\paragraph{The statement and the question.}
The independent elements of a hopping block $H_{ab}(\mathbf R)=\langle a,\mathbf 0|\hat H|b,\mathbf R\rangle$ are the invariants of the product of the two orbital representations under the group leaving $\mathbf R$ fixed, reduced further by the operations reversing $\mathbf R$ combined with Hermiticity. These general integrals can outnumber the two-centre integrals.

Take the $d$ orbitals of bcc iron, with cube edge $a$, first-shell bond $\mathbf R_1=(a/2)(1,1,1)$ and second-shell bond $\mathbf R_2=a(0,0,1)$. How do the number of $dd$ integrals, and the part of them that lies outside the two-centre form, respond when (i) the crystal is compressed, (ii) it is magnetised, (iii) it is stretched along a cube axis, (iv) its corner and centre sites are made different? The count settles which elements may respond. Signs and sizes then follow from a model Hamiltonian.

\paragraph{At ``hopping block'': the premises.}
The sites form a Bravais lattice, and each carries the same real orthonormal orbitals. The one-electron Hamiltonian is real, has no spin--orbit term and is invariant under the space group. Under a point operation $g$ the orbitals of angular momentum $l$ transform with a real orthogonal matrix $D_l(g)$ of trace $\chi_l(g)$. The orbitals $d_1,\dots,d_5$ are ordered as $yz$, $zx$, $xy$, $x^2-y^2$, $3z^2-r^2$, with angular parts proportional to the components of
\begin{equation}
\mathbf u(\mathbf n)=\Bigl(\sqrt3\,n_yn_z,\ \sqrt3\,n_zn_x,\ \sqrt3\,n_xn_y,\ \tfrac{\sqrt3}{2}(n_x^2-n_y^2),\ \tfrac12(3n_z^2-1)\Bigr)^{T}.
\label{u}
\end{equation}
Here $\mathbf n$ is a unit vector. By the addition theorem of spherical harmonics, $\mathbf u$ has unit length and $\sum_a u_a(\mathbf n)\,d_a$ is the $\sigma$ orbital about $\mathbf n$.

\paragraph{At ``leaving $\mathbf R$ fixed'': why this subgroup.}
For the block between angular momentum $l$ at the origin and $l'$ at $\mathbf R$, invariance of $\hat H$ gives
\begin{equation}
H(g\mathbf R)=D_l(g)\,H(\mathbf R)\,D_{l'}(g)^{T}.
\label{cov}
\end{equation}
If $g$ moves $\mathbf R$, this equation constructs the block of another bond of the shell. If $g$ belongs to the group $G$ that leaves $\mathbf R$ fixed, it is a linear condition on $H(\mathbf R)$ itself. The average of the right-hand side over $G$ projects onto the solutions, and the trace of a projector is the dimension of its range:
\begin{equation}
N^0_{ll'}=\frac1{|G|}\sum_{g\in G}\chi_l(g)\chi_{l'}(g)=\sum_\gamma c_{l\gamma}\,c_{l'\gamma}.
\label{n0}
\end{equation}
The integer $c_{l\gamma}$ counts the copies of the irreducible representation $\gamma$ in $D_l$. The groups met here have real irreducible representations, so Schur's lemma assigns one real number to each pair of equivalent copies.

\paragraph{At ``reversing $\mathbf R$'': why Hermiticity needs a partner.}
Hermiticity and a lattice translation give $H_{ab}(-\mathbf R)=H_{ba}(\mathbf R)$, which relates two bonds. An operation $q$ with $q\mathbf R=-\mathbf R$ leads back to the first bond. For $l=l'$ the two together require $H=D_l(q)H^TD_l(q)^T$. The map $H\mapsto DH^TD^T$ has trace $\sum_{ab}D_{ab}D_{ba}=\operatorname{tr}D^2$. Averaging over $G$ and over the reversing operations $qg$ therefore gives
\begin{equation}
N_{ll}=\frac1{2|G|}\sum_{g\in G}\Bigl[\chi_l(g)^2+\chi_l\bigl((qg)^2\bigr)\Bigr].
\label{n}
\end{equation}
On a Bravais lattice $q$ can be the inversion. Then $D_l(q)=(-1)^l$ and $(qg)^2=g^2$, the block is symmetric, and
\begin{equation}
N_{ll}=\sum_\gamma \tfrac12\,c_{l\gamma}(c_{l\gamma}+1).
\label{mult}
\end{equation}
Reversal thus removes integrals where a representation occurs more than once. For $l\ne l'$ it fixes the $l'l$ block as $(-1)^{l+l'}$ times the transposed $ll'$ block, and the count remains Eq.~\eqref{n0}.

\paragraph{At ``can outnumber'': the arithmetic.}
A rotation by $\theta$ has $\chi_l=1+2\sum_{k=1}^{l}\cos k\theta$, and a mirror has $\chi_l=1$. For $d$ orbitals the identity has character 5, a twofold rotation 1, and threefold and fourfold rotations $-1$. The group of $\mathbf R_1$ is $C_{3v}$: the identity, two threefold rotations and three mirrors. The group of $\mathbf R_2$ is $C_{4v}$: the identity, two fourfold rotations, one twofold rotation and four mirrors. Equation~\eqref{n} gives
\begin{equation}
N_{dd}(\mathbf R_1)=\frac{30+2\cdot0+3\cdot6}{12}=4,\qquad
N_{dd}(\mathbf R_2)=\frac{30+2\cdot2+6+4\cdot6}{16}=4.
\end{equation}
A two-centre block has by definition the axial symmetry $C_{\infty v}$ of an isolated pair. It is diagonal in the angular momentum $m$ about the bond, with integrals $V_\sigma,V_\pi,V_\delta$ for $|m|=0,1,2$. Equations~\eqref{n0} and \eqref{mult} give the following counts.

\begin{center}
\begin{tabular}{lllccc}
bond & $G$ & $d$ content & $N_{pp}$ & $N^0_{dd}$ & $N_{dd}$\\ \hline
two-centre & $C_{\infty v}$ & $\sigma+\pi+\delta$ & 2 & 3 & 3\\
bcc (111) & $C_{3v}$ & $A_1+E+E$ & 2 & 5 & 4\\
bcc, sc (100) & $C_{4v}$ & $A_1+B_1+B_2+E$ & 2 & 4 & 4\\
fcc (110) & $C_{2v}$ & $A_1+A_1+A_2+B_1+B_2$ & 3 & 7 & 6\\
one mirror & $C_s$ & $A'+A'+A'+A''+A''$ & 4 & 13 & 9
\end{tabular}
\end{center}

\paragraph{At ``general integrals'': the fourth one of the first shell.}
The threefold rotation permutes $yz,zx,xy$ in step with $3x^2-r^2$, $3y^2-r^2$, $3z^2-r^2$, and so does the mirror $x\leftrightarrow y$. Hence
\begin{equation}
H(\mathbf R_1)=\begin{pmatrix}
t_1&t_2&t_2&\frac{\sqrt3}{2}t_4&-\frac12t_4\\
t_2&t_1&t_2&-\frac{\sqrt3}{2}t_4&-\frac12t_4\\
t_2&t_2&t_1&0&t_4\\
\frac{\sqrt3}{2}t_4'&-\frac{\sqrt3}{2}t_4'&0&t_3&0\\
-\frac12t_4'&-\frac12t_4'&t_4'&0&t_3
\end{pmatrix}
\label{h1}
\end{equation}
is invariant under $C_{3v}$. It holds five free numbers, so it is the general invariant. Reversal imposes $t_4'=t_4$.

The $\sigma$ orbital $(d_1+d_2+d_3)/\sqrt3$ has the integral $t_1+2t_2$. With $\tau=(2d_3-d_1-d_2)/\sqrt6$, the pair $(\tau,d_5)$ has diagonal elements $t_1-t_2$ and $t_3$ and off-diagonal element $\sqrt{3/2}\,t_4$. The quadratic polynomial of $d_\delta=(\sqrt2\,\tau+d_5)/\sqrt3$ is constant along $[111]$, so this is a $\delta$ orbital, and its orthogonal partner $d_\pi=(\tau-\sqrt2\,d_5)/\sqrt3$ is a $\pi$ orbital. The element between them is
\begin{equation}
H_{\pi\delta}=\frac{\sqrt2}{3}\,\Delta_1,\qquad
\Delta_1=t_1-t_2-t_3-\frac{\sqrt3}{2}\,t_4.
\label{d1}
\end{equation}
Setting $\Delta_1=0$ and calling the diagonal elements $V_\sigma,V_\pi,V_\delta$ recovers the two-centre form,
\begin{equation}
\begin{aligned}
t_1&=\tfrac19(3V_\sigma+2V_\pi+4V_\delta), & t_2&=\tfrac19(3V_\sigma-V_\pi-2V_\delta),\\
t_3&=\tfrac13(2V_\pi+V_\delta), & t_4&=\tfrac{2}{3\sqrt3}(V_\delta-V_\pi).
\end{aligned}
\end{equation}
The fourth integral is thus a $\pi$--$\delta$ mixing: a threefold axis conserves $m$ modulo 3 and lets $m=1$ couple to $m=-2$.

\paragraph{At ``general integrals'': the fourth one of the second shell.}
Under $C_{4v}$ no representation occurs twice among the $d$ orbitals, so $H(\mathbf R_2)$ is diagonal, with $H_{11}=H_{22}$. The two $\delta$ orbitals belong to different representations, and the fourth integral is their splitting,
\begin{equation}
\Delta_2=H_{33}(\mathbf R_2)-H_{44}(\mathbf R_2).
\label{d2}
\end{equation}
Both $\Delta_1$ and $\Delta_2$ are linear in the block and vanish for any $V_\sigma,V_\pi,V_\delta$. No adjustment of two-centre integrals can change them.

\paragraph{At ``a model Hamiltonian'': hopping through a third atom.}
Give each site five degenerate $d$ levels and one $s$ level lying higher by $W$, with no hopping among the $s$ levels. An $s$ orbital on a first or second neighbour, at distance $r$ in direction $\mathbf n$, couples to $d_a$ with the element $v(r)u_a(\mathbf n)$. Let $v(r)=v_1(r_1/r)^p$, where $r_1$ is the undeformed first-neighbour distance. Eliminating the $s$ orbitals to second order in $v/W$ and adding a direct two-centre block $H^{\rm 2c}$ gives
\begin{equation}
H(\mathbf R)=H^{\rm 2c}(\mathbf R)-\sum_k\frac{v(r_k)\,v(r_k')}{W_k}\,\mathbf u(\mathbf n_k)\,\mathbf u(\mathbf n_k')^T.
\label{model}
\end{equation}
The sum runs over the mediators, meaning the sites coupled to both ends of the bond. Unprimed distances and directions are measured from the origin, primed ones from $\mathbf R$, and $W_k=W$ in the reference crystal. This second-order form defines the model.

The assumed parameters are $v_1=-0.5$~eV, $W=5$~eV and $p=4$. They set the scale $w=v_1^2/W=50$~meV and the second-neighbour coupling $v_2=v_1(\sqrt3/2)^p$. Every energy below belongs to this model and is not a property of iron. The parameters and the list of coupled neighbours stay fixed in each change unless stated otherwise.

\paragraph{At ``signs and sizes'': the reference crystal.}
The bond $\mathbf R_2$ has four mediators, at $(a/2)(\pm1,\pm1,1)$. They lie on the nodal planes of $x^2-y^2$, whereas the $xy$ orbitals at the two ends have equal amplitudes on each of them. With $W>0$ the $xy$ integral is lowered, so $\Delta_2<0$. The $\pi$ orbitals have opposite amplitudes from the two ends, so their integrals are raised. Each nonzero amplitude has magnitude $1/\sqrt3$, and the mediated part of the block is
\begin{equation}
H(\mathbf R_2)-H^{\rm 2c}(\mathbf R_2)=\tfrac43\,w\,\operatorname{diag}(1,1,-1,0,0).
\label{med2}
\end{equation}

The bond $\mathbf R_1$ has six mediators. Each path has one step along a cube axis, where $u_1=u_2=u_3=0$, and one along a body diagonal, where $u_4=u_5=0$. The paths therefore feed $t_4$ and $t_4'$ and leave $t_1,t_2,t_3$ unchanged. The mediators at $a\hat{\mathbf x}$, $a\hat{\mathbf y}$, $a\hat{\mathbf z}$ have $u_5=-\frac12,-\frac12,1$ from the origin and $u_3=-1/\sqrt3,-1/\sqrt3,1/\sqrt3$ from $\mathbf R_1$. The products sum to $2/\sqrt3$, which adds $-(2/\sqrt3)(v_1v_2/W)$ to $t_4'$. Their three images under inversion through the bond midpoint add the same to $t_4$. Equations~\eqref{d1} and \eqref{d2} give
\begin{equation}
\Delta_1=\frac{v_1v_2}{W}=28.1\ \text{meV},\qquad
\Delta_2=-\frac43\frac{v_1^2}{W}=-66.7\ \text{meV}.
\label{ref}
\end{equation}
Below, $\Delta_1$ and $\Delta_2$ without further marks denote these reference values.

\paragraph{At change (i): uniform compression.}
\emph{Reasoning.} Let $a\to a(1+e)$ with $e<0$. The bond groups are unchanged, so each shell keeps four integrals. The directions in Eq.~\eqref{model} are also unchanged, and each of the two couplings of a path changes by the fraction $-pe$ to first order. Both $\Delta_1$ and $\Delta_2$ keep their signs and grow in magnitude by the factor $1-2pe$, which is 1.16 for $e=-0.02$.

\emph{Calculation.} Inserting the scaled distances gives
\begin{equation}
\Delta_i(e)=\Delta_i\,(1+e)^{-2p},\qquad i=1,2.
\end{equation}
The factor is 1.175, so that $\Delta_1(e)=33.1$~meV and $\Delta_2(e)=-78.4$~meV. Their ratio is independent of the volume.

\paragraph{At change (ii): collinear ferromagnetism.}
\emph{Reasoning.} Lower the majority-spin $d$ levels by $X$ and raise the minority-spin ones by $X$, leaving the $s$ levels in place, with $0<X<W$. Without spin--orbit coupling each spin has its own real Hamiltonian of full cubic symmetry. Each shell then has four integrals per spin, whatever the direction of the moment. The minority levels move towards the $s$ level, so their $\Delta_i$ grow in magnitude, and those of the majority spin shrink. To first order the minority value minus the majority value is $2(X/W)\Delta_i$.

Take $X=(J/2)(M_s/\mu_B)$, with an assumed exchange parameter $J=0.9$~eV and the compiled spin moment of bcc iron, $M_s=2.13\,\mu_B$ per atom (Ekholm 2018). Then $X=0.959$~eV, and the predicted differences are $10.8$~meV in the first shell and $-25.6$~meV in the second.

\emph{Calculation.} Replace $W$ in Eq.~\eqref{ref} by $W+X$ for the majority spin ($\uparrow$) and by $W-X$ for the minority spin ($\downarrow$):
\begin{equation}
\Delta_i^{\uparrow,\downarrow}=\frac{W}{W\pm X}\,\Delta_i,\qquad
\Delta_i^{\downarrow}-\Delta_i^{\uparrow}=\frac{2XW}{W^2-X^2}\,\Delta_i.
\end{equation}
The differences are $11.2$~meV and $-26.5$~meV. Making $V_\sigma,V_\pi,V_\delta$ depend on spin cannot reproduce them, since those integrals cancel from each $\Delta_i$.

\paragraph{At change (iii): a stretch along $z$.}
\emph{Reasoning.} Multiply all $z$ coordinates by $\lambda=1+e$ with $0<e\ll1$. Inversion survives, so Eq.~\eqref{mult} still applies. The first-shell bond keeps the single mirror $x\leftrightarrow y$, and its count rises from four to nine. The second shell divides. The bond along $z$ keeps $C_{4v}$ and four integrals, and the bonds along $x$ and $y$ drop to $C_{2v}$ and have six.

For the bond along $z$, to first order in $e$, the distance to a mediator grows by the fraction $e/3$, which reduces $v^2$ by the fraction $2pe/3$. The amplitude $u_3$ falls by the fraction $2e/3$ at each end. The splitting should therefore shrink to $\Delta_2[1-(2p+4)e/3]$, which is $-61.3$~meV for $e=0.02$.

For the bond along $x$, the two new integrals are the splitting of the $\pi$ pair, $S=H_{22}-H_{33}$, and the element $Q$ between the two $A_1$ orbitals,
\begin{equation}
d_{3x^2-r^2}=\tfrac{\sqrt3}{2}d_4-\tfrac12d_5,\qquad
d_{y^2-z^2}=-\tfrac12d_4-\tfrac{\sqrt3}{2}d_5.
\label{a1}
\end{equation}
The two-centre block contributes to neither. By Eq.~\eqref{med2} each $\pi$ integral contains a mediated part $4w/3$. The stretch makes the $zx$ amplitude $\lambda$ times the $xy$ amplitude at both ends, so $S$ is positive and equals $(4w/3)\,2e=2.67$~meV to first order. The amplitude $u_5$ on a mediator starts from zero and grows as $2e/3$, while $u_4$ stays zero. It enters at both ends, so $Q$ is of second order. The four mediators add $-4w(2e/3)^2$ to $H_{55}$, and Eq.~\eqref{a1} passes the share $\sqrt3/4$ of this to $Q$. The prediction is $Q\simeq-4\sqrt3\,we^2/9=-0.0154$~meV, with the sign referring to the phases of Eq.~\eqref{a1}.

\emph{Calculation.} For the direction $(1,1,\lambda)$, Eq.~\eqref{u} and the distance law give
\begin{equation}
\mathbf u=\frac{(\sqrt3\,\lambda,\ \sqrt3\,\lambda,\ \sqrt3,\ 0,\ \lambda^2-1)^T}{2+\lambda^2},\qquad
w_\lambda=\frac{v^2}{W}=w\Bigl(\frac{3}{2+\lambda^2}\Bigr)^{p}.
\end{equation}
The other directions follow by changing signs of the coordinates. Summing Eq.~\eqref{model} over the four mediators of each bond yields
\begin{equation}
\Delta_2^{(z)}=-\frac{12w_\lambda}{(2+\lambda^2)^2},\qquad
S=\frac{12w_\lambda(\lambda^2-1)}{(2+\lambda^2)^2},\qquad
Q=-\frac{\sqrt3\,w_\lambda(\lambda^2-1)^2}{(2+\lambda^2)^2}.
\end{equation}
The values are $\Delta_2^{(z)}=-61.5$~meV, $S=2.49$~meV and $Q=-0.0145$~meV. A compression along $z$ reverses the sign of $S$ and keeps that of $Q$. The count admits both integrals at once, and the Hamiltonian decides the order in $e$ at which each appears.

The sum over the four mediators of the bond along $x$ gives the two new integrals plotted against $e$, with $w=50$ meV and $p=4$ held fixed and $Q$ magnified ten times. Both vanish in the cubic crystal, where the $\pi$ splitting $S$ crosses zero with finite slope and the mixing $Q$ only touches zero from below. The leading-order predictions $8we/3$ and $-4\sqrt3\,we^2/9$ overestimate the magnitudes under a stretch and underestimate them under a compression.

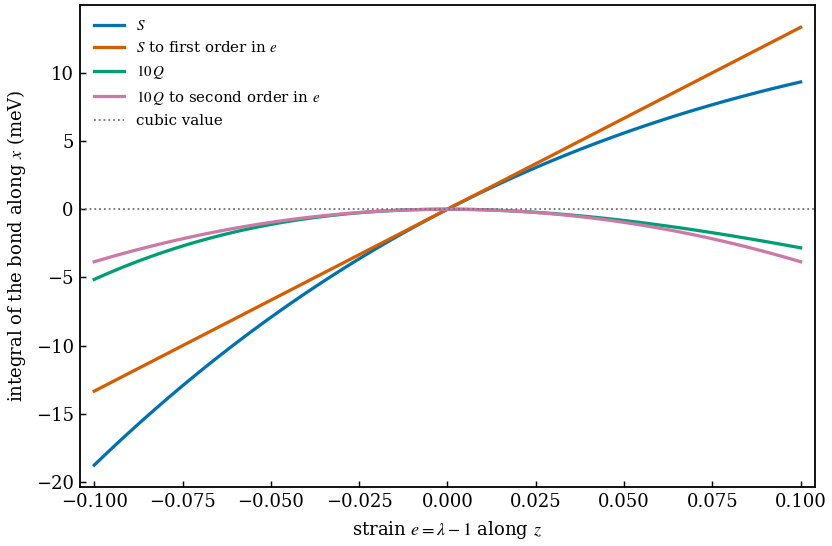

\paragraph{At change (iv): unequal sublattices.}
\emph{Reasoning.} Lower the $s$ level by $\eta$ on the corner sites, which include the origin, and raise it by $\eta$ on the centre sites, with $0<\eta<W$ and the $d$ levels unchanged. The crystal now has two sites per cell and the symmetry of the CsCl structure. The group of $\mathbf R_1$ is still $C_{3v}$, and every site is still a centre of inversion. The two ends of the bond are inequivalent, however, so no operation exchanges them. The count reverts to Eq.~\eqref{n0} and rises from four to five. The new integral is $t_4-t_4'$ of Eq.~\eqref{h1}.

The paths that feed $t_4'$ run through corner sites, whose energy denominator has decreased. Those that feed $t_4$ run through centre sites, whose denominator has increased. Both contributions start from $-2\Delta_1/\sqrt3$, so $t_4'$ falls and $t_4$ rises, each by $(2\Delta_1/\sqrt3)\,\eta/W$ to first order. The difference is positive, and for $\eta=0.5$~eV the prediction is $(4\Delta_1/\sqrt3)(\eta/W)=6.50$~meV.

A second-shell bond joins equivalent sites and keeps four integrals, but there are now two sets of them. A corner--corner bond is mediated by centre sites, so its splitting should shrink in magnitude by the fraction $\eta/W$ to first order. That of a centre--centre bond should grow by the same fraction.

\emph{Calculation.} With $W_k=W-\eta$ on corner sites and $W+\eta$ on centre sites, Eq.~\eqref{model} gives
\begin{equation}
t_4-t_4'=\frac{2v_1v_2}{\sqrt3}\Bigl(\frac1{W-\eta}-\frac1{W+\eta}\Bigr)
=\frac{4\Delta_1}{\sqrt3}\,\frac{\eta W}{W^2-\eta^2}=6.56\ \text{meV}.
\end{equation}
The second-shell splittings are $\Delta_2W/(W+\eta)=-60.6$~meV for corner--corner bonds and $\Delta_2W/(W-\eta)=-74.1$~meV for centre--centre bonds. The difference $t_4-t_4'$ is odd in $\eta$: exchanging the two sublattices transposes the block, and at $\eta=0$ that exchange is the reversal which reduces five integrals to four.